\section{Field-driven nearest-neighbour hopping current}

\subsection{Premises and conventions}

A dielectric film contains equivalent traps, arranged in planes perpendicular to the applied field. Adjacent planes are a distance $a$ apart. Each trap has one nearest neighbour in the plane ahead of it and one in the plane behind it, both displaced along the field direction. Mobile carriers of volume density $n$ occupy some of the traps. Each carrier has charge $sq$, where $q>0$ is the elementary charge and $s=+1$ for holes, $s=-1$ for electrons. The symbol $F\ge 0$ denotes the magnitude of the electric field inside the film, $T$ the temperature and $k$ the Boltzmann constant.

The $x$ axis points along the electric force on a carrier. It is therefore parallel to the field for holes and antiparallel to it for electrons. With this choice the field adds the energy $-qFx$ to a carrier of either sign, and ``forward'' means towards larger $x$.

The derivation rests on five premises.
\begin{enumerate}
\item \emph{Homogeneity.} The density $n$ and the field $F$ depend neither on position nor on time. A fixed background charge compensates the charge of the mobile carriers, which makes the uniform field consistent with Gauss's law.
\item \emph{Dilution.} The occupied fraction of the traps is small enough that the target of every hop is taken to be empty, and the carriers hop independently of one another.
\item \emph{Thermal activation.} A carrier equilibrates in its trap before it leaves, so that successive hops are statistically independent. Its hopping rate to a given neighbour is $\nu_0\exp(-B/kT)$, where $B$ is the height of the intervening barrier top above the trap that the carrier leaves. The attempt frequency $\nu_0$ counts attempts towards one given neighbour and does not depend on $F$.
\item \emph{Symmetric barriers.} At zero field every barrier between neighbouring planes has the height $E_a$, and its top lies halfway between the two traps. The field changes the energies of traps and barrier tops but leaves their positions unchanged.
\item \emph{Bound carriers.} The field satisfies $qaF<2E_a$, so that a barrier remains in both directions.
\end{enumerate}
Hops between traps of the same plane have no displacement along $x$. They carry no charge from one plane to the next and drop out of the current.

\subsection{Hopping rates in the field}

Let the carrier sit in a trap at $x=0$, and let the energy of this trap be zero. The barrier top ahead lies at $x=a/2$, and the one behind lies at $x=-a/2$. Adding $-qFx$ to the zero-field height $E_a$ at these two points gives the forward and backward barriers
\begin{equation}
B_+=E_a-\frac{qaF}{2},\qquad B_-=E_a+\frac{qaF}{2}.
\label{eq:barriers}
\end{equation}
The factor $1/2$ appears because the carrier gains energy from the field over the distance $a/2$ to the barrier top. The remaining half of the energy $qaF$ is gained beyond the top and does not enter the activation energy.

It is convenient to define the zero-field rate and the reduced field
\begin{equation}
\Gamma_0=\nu_0\exp\!\left(-\frac{E_a}{kT}\right),\qquad
u=\frac{qaF}{2kT}.
\label{eq:defs}
\end{equation}
Inserting the barriers \eqref{eq:barriers} into the activated rate of the third premise then yields
\begin{equation}
\Gamma_+=\nu_0\exp\!\left(-\frac{B_+}{kT}\right)=\Gamma_0e^{u},\qquad
\Gamma_-=\nu_0\exp\!\left(-\frac{B_-}{kT}\right)=\Gamma_0e^{-u}.
\label{eq:rates}
\end{equation}

These rates obey detailed balance. Two neighbouring traps differ in energy by $qaF$, and the ratio of the rates between them is
\begin{equation}
\frac{\Gamma_+}{\Gamma_-}=e^{2u}=\exp\!\left(\frac{qaF}{kT}\right).
\label{eq:db}
\end{equation}
If the film were closed at both ends, the net flux between planes $j$ and $j+1$ would vanish in equilibrium. With $N_j$ carriers per unit area in plane $j$ this condition reads $N_j\Gamma_+=N_{j+1}\Gamma_-$. By \eqref{eq:db} it gives $N_{j+1}/N_j=\exp(qaF/kT)$, which is the Boltzmann ratio for independent carriers on levels separated by $qaF$.

\subsection{Current density}

A slab of $M$ trap planes has the thickness $Ma$ and contains $nMa$ carriers per unit area. Since the density is homogeneous, each plane holds the same share,
\begin{equation}
N=na .
\label{eq:sheet}
\end{equation}

Consider a surface parallel to the trap planes, halfway between planes $j$ and $j+1$. Nearest-neighbour hops cross it in two ways. Carriers of plane $j$ cross it forward at the rate $N\Gamma_+$ per unit area, and carriers of plane $j+1$ cross it backward at the rate $N\Gamma_-$ per unit area. The net number flux along $x$ is
\begin{equation}
\Phi=N(\Gamma_+-\Gamma_-)=na\,\Gamma_0\left(e^{u}-e^{-u}\right)=2na\,\Gamma_0\sinh u .
\label{eq:flux}
\end{equation}

Each crossing transports the charge $sq$, so the electric current density along $x$ is $sq\Phi$. The field direction is $s$ times the direction of $x$. The component of the current along the field is therefore $J=s\,(sq\Phi)=q\Phi$, because $s^2=1$. Electrons and holes thus give the same expression:
\begin{equation}
J=2qna\,\nu_0\exp\!\left(-\frac{E_a}{kT}\right)\sinh\!\left(\frac{qaF}{2kT}\right).
\label{eq:J}
\end{equation}
This is the field-driven nearest-neighbour hopping current. The factor 2 comes from writing the difference of two exponentials as a hyperbolic sine. It belongs to the convention that $\nu_0$ refers to one neighbour. If $\nu_{\mathrm{t}}$ denotes the total attempt frequency, shared equally between the forward and the backward neighbour, then $\nu_0=\nu_{\mathrm{t}}/2$ and the prefactor becomes $qna\,\nu_{\mathrm{t}}$.

The second premise can be relaxed in one respect. Let a fraction $\varphi$ of the traps be occupied, let a trap hold at most one carrier, and let the occupations of neighbouring traps be uncorrelated. A hop then succeeds if its target is empty, which has the probability $1-\varphi$ in both directions. Both terms of \eqref{eq:flux} acquire this factor, and the current becomes $(1-\varphi)J$. Equation \eqref{eq:J} is its limit for $\varphi\to0$ at given $n$.

\subsection{Drift velocity and diffusion from the balance equation}

The same current follows from the motion of a single carrier, which provides a check on the counting of crossings. Let $p_j(t)$ be the probability that the carrier is in plane $j$ at time $t$, with the carrier starting in plane $0$. Gains from the two neighbouring planes and losses to them give
\begin{equation}
\frac{dp_j}{dt}=\Gamma_+p_{j-1}+\Gamma_-p_{j+1}-(\Gamma_++\Gamma_-)p_j .
\label{eq:master}
\end{equation}
The rates are the same in every plane, so the number of hops made up to time $t$ is Poisson distributed with the mean $(\Gamma_++\Gamma_-)t$. The distance travelled, in units of $a$, cannot exceed this number. All moments of $j$ are therefore finite, and the sums below may be re-indexed.

Multiply \eqref{eq:master} by $j$ and sum over all integers $j$. Shifting the summation index gives
\begin{equation}
\sum_j j\,p_{j-1}=\langle j\rangle+1,\qquad
\sum_j j\,p_{j+1}=\langle j\rangle-1 ,
\label{eq:shift}
\end{equation}
where the normalisation $\sum_jp_j=1$ has been used. The terms proportional to $\langle j\rangle$ cancel, and the drift velocity is
\begin{equation}
v=a\frac{d\langle j\rangle}{dt}=a(\Gamma_+-\Gamma_-)=2a\Gamma_0\sinh u .
\label{eq:v}
\end{equation}
A density $n$ of such carriers has the current density $qnv$, in agreement with \eqref{eq:J}.

Multiplying \eqref{eq:master} by $j^2$ and shifting indices in the same way gives
\begin{equation}
\frac{d\langle j^2\rangle}{dt}=2\langle j\rangle(\Gamma_+-\Gamma_-)+\Gamma_++\Gamma_- .
\label{eq:second}
\end{equation}
The derivative of $\langle j\rangle^2$ is $2\langle j\rangle(\Gamma_+-\Gamma_-)$. Subtracting it leaves the growth rate of the variance, $\Gamma_++\Gamma_-$. With the diffusion coefficient $D$ defined as half the growth rate of the variance of $x=aj$,
\begin{equation}
D=\frac{a^2}{2}(\Gamma_++\Gamma_-)=a^2\Gamma_0\cosh u .
\label{eq:D}
\end{equation}
Division of \eqref{eq:v} by \eqref{eq:D} gives $v/D=(2/a)\tanh u$. For $F\to0$ the hyperbolic tangent approaches $u=qaF/(2kT)$, and the low-field mobility $\mu=\lim_{F\to0}v/F$ satisfies
\begin{equation}
\mu=\frac{qD(0)}{kT},\qquad D(0)=a^2\Gamma_0 .
\label{eq:einstein}
\end{equation}
This is the Einstein relation. A missing factor 2 in \eqref{eq:J}, or a field energy taken over $a$ instead of $a/2$ in both barriers, would violate it.

\subsection{Ohmic and high-field limits}

The power series of the hyperbolic sine gives
\begin{equation}
\frac{\sinh u}{u}-1=\sum_{m=1}^{\infty}\frac{u^{2m}}{(2m+1)!}.
\label{eq:series}
\end{equation}
All terms are positive, and the first one is $u^2/6$. For $m\ge1$ the inequality $(2m+1)(2m)(2m-1)\ge6$ implies $(2m+1)!\ge6\,(2m-2)!$. Replacing the factorials accordingly turns the sum into $(u^2/6)\cosh u$. Hence, for $u>0$,
\begin{equation}
\frac{u^2}{6}<\frac{\sinh u}{u}-1<\frac{u^2}{6}\cosh u .
\label{eq:bounds}
\end{equation}
Both bounds vanish as $u\to0$. For $u\ll1$, that is for $qaF\ll2kT$, the hyperbolic sine may be replaced by its argument, and the current is ohmic:
\begin{equation}
J\simeq\sigma F,\qquad
\sigma=\frac{q^2na^2\nu_0}{kT}\exp\!\left(-\frac{E_a}{kT}\right).
\label{eq:ohm}
\end{equation}
The lower bound in \eqref{eq:bounds} shows that the full current lies above this line at every nonzero field.

In the opposite limit it is useful to separate the forward contribution:
\begin{equation}
J=qna\,\nu_0\exp\!\left(-\frac{E_a-qaF/2}{kT}\right)
\left[1-\exp\!\left(-\frac{qaF}{kT}\right)\right].
\label{eq:high}
\end{equation}
The bracket tends to 1 for $qaF\gg kT$. Backward hops then cease to matter, and $J$ grows exponentially with $F$.

The logarithmic slope connects the two regimes. If $n$ does not depend on $F$, differentiation of \eqref{eq:J} gives
\begin{equation}
\frac{\partial\ln J}{\partial F}=\frac{qa}{2kT}\coth\!\left(\frac{qaF}{2kT}\right).
\label{eq:slope}
\end{equation}
It tends to $1/F$ in the ohmic limit and to the constant $qa/(2kT)$ at high field. The high-field slope therefore determines $a$ without knowledge of $n$, $\nu_0$ or $E_a$.

The apparent activation energy is defined as $E_{\mathrm{app}}=-\partial\ln J/\partial(1/kT)$ at fixed $F$. If $n$, $a$, $\nu_0$ and $E_a$ do not depend on temperature, then
\begin{equation}
E_{\mathrm{app}}=E_a-\frac{qaF}{2}\coth\!\left(\frac{qaF}{2kT}\right).
\label{eq:Eapp}
\end{equation}
For $F\to0$ this becomes $E_a-kT$, where the term $kT$ stems from the factor $1/kT$ in \eqref{eq:ohm}. At high field it approaches the forward barrier $E_a-qaF/2$.

\subsection{A smooth barrier}

The fourth premise keeps traps and barrier tops in place. For a smooth landscape the field shifts both, and the consequence can be calculated for the potential
\begin{equation}
U(x)=-\frac{E_a}{2}\cos\!\left(\frac{2\pi x}{a}\right)-qFx .
\label{eq:U}
\end{equation}
Setting $U'(x)=0$ gives
\begin{equation}
\sin\!\left(\frac{2\pi x}{a}\right)=\eta,\qquad \eta=\frac{qaF}{\pi E_a}.
\label{eq:eta}
\end{equation}
For $\eta<1$ there is a minimum at $x_{\mathrm m}=(a/2\pi)\arcsin\eta$ and a maximum at $x_{\mathrm M}=a/2-x_{\mathrm m}$. The cosine equals $\sqrt{1-\eta^2}$ at the minimum and $-\sqrt{1-\eta^2}$ at the maximum. The forward barrier is therefore
\begin{equation}
U(x_{\mathrm M})-U(x_{\mathrm m})=E_a\sqrt{1-\eta^2}-qF\left(\frac a2-2x_{\mathrm m}\right)
=\bar E-\frac{qaF}{2},
\label{eq:smoothB}
\end{equation}
with
\begin{equation}
\bar E=E_a\left(\sqrt{1-\eta^2}+\eta\arcsin\eta\right).
\label{eq:Ebar}
\end{equation}
The last step uses $2qFx_{\mathrm m}=(qaF/\pi)\arcsin\eta=E_a\eta\arcsin\eta$. The barrier top behind the trap lies at $x_{\mathrm M}-a$ and is higher by $qaF$, which makes the backward barrier $\bar E+qaF/2$.

With $\nu_0$ still taken as independent of the field, all steps from \eqref{eq:rates} to \eqref{eq:J} carry over with $E_a$ replaced by $\bar E$. The current is then the value \eqref{eq:J} multiplied by $\exp[-(\bar E-E_a)/kT]$. Since $d\bar E/d\eta=E_a\arcsin\eta$ is positive for $0<\eta<1$, this factor lowers the current. Expansion of \eqref{eq:Ebar} gives
\begin{equation}
\bar E-E_a=\frac{E_a\eta^2}{2}+O(\eta^4)=\frac{(qaF)^2}{2\pi^2E_a}+O(F^4).
\label{eq:correction}
\end{equation}
There is no term linear in $F$, so the ohmic conductivity \eqref{eq:ohm} is the same for the smooth barrier.

\subsection{Illustration: trap hopping in a model Si$_3$N$_4$ film}

Take a model silicon nitride film at 350 K in a field of 0.1 V\,nm$^{-1}$. The trap parameters are assumed: hopping distance $a=$ 2 nm, barrier $E_a=$ 0.8 eV, attempt frequency $\nu_0=$ 10¹³ s$^{-1}$ and carrier density $n=$ 10¹⁸ cm$^{-3}$. The traps are assumed to form a simple cubic lattice of spacing $a$, so that the occupied fraction is $\varphi=na^3=$ 0.00800. The resulting currents are those of the model.

The thermal energy is $kT=$ 30.2 meV, and the field lowers the forward barrier by $qaF/2=$ 100 meV. The reduced field is $u=$ 3.32. The rates \eqref{eq:rates} are $\Gamma_+=$ 833 s$^{-1}$ and $\Gamma_-=$ 1.10 s$^{-1}$. Equation \eqref{eq:J} then gives
\begin{center}
$J=$ 2.66 × 10⁻⁵ A\,cm$^{-2}$.
\end{center}

The ohmic expression \eqref{eq:ohm} would give 6.42 × 10⁻⁶ A\,cm$^{-2}$ at the same field, which is too small by the factor $\sinh u/u=$ 4.15. The field at which $u=1$ is $2kT/(qa)=$ 0.0302 V\,nm$^{-1}$. The applied field exceeds it, so the film is outside the ohmic range. For the cosine landscape \eqref{eq:U} with the same parameters, the current is multiplied by 0.919 and becomes 2.45 × 10⁻⁵ A\,cm$^{-2}$.

The full current \eqref{eq:J} is compared with the ohmic limit \eqref{eq:ohm} and with the contribution of forward hops alone, as a function of the field at $T=$ 350 K and with the trap parameters given above. It follows the ohmic line at low field, rises increasingly above it beyond $u=1$, and merges with the forward contribution at high field.

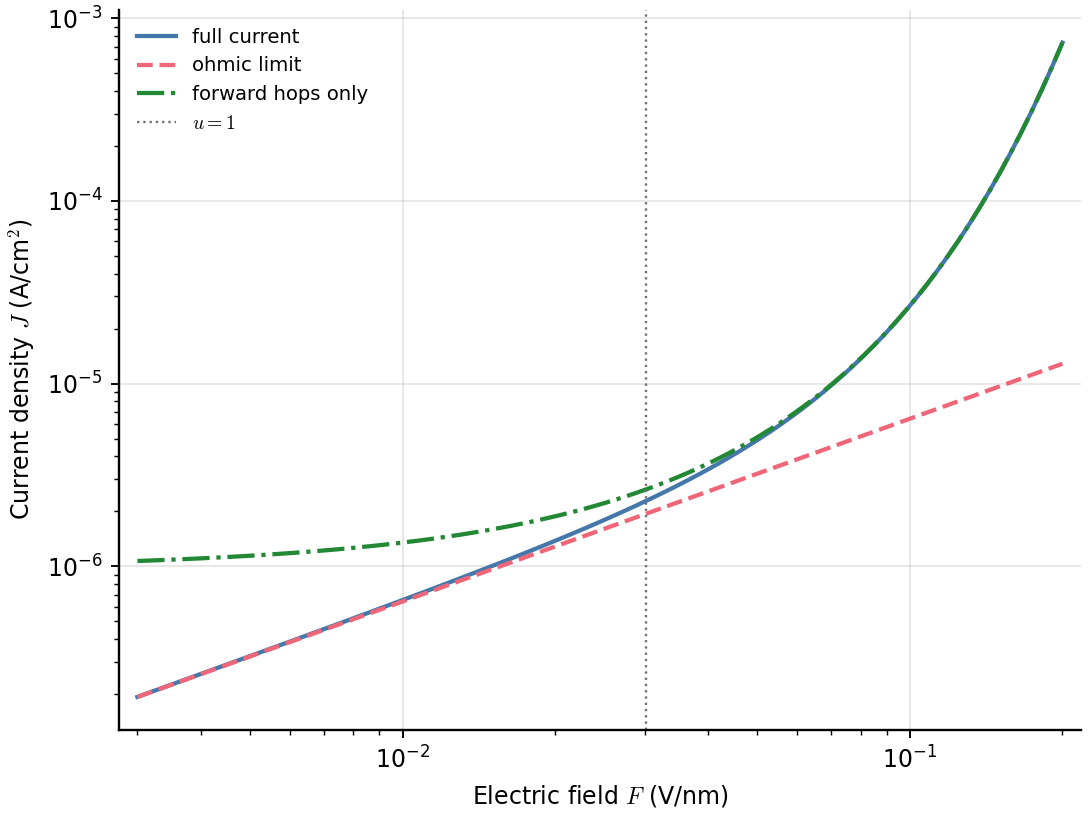

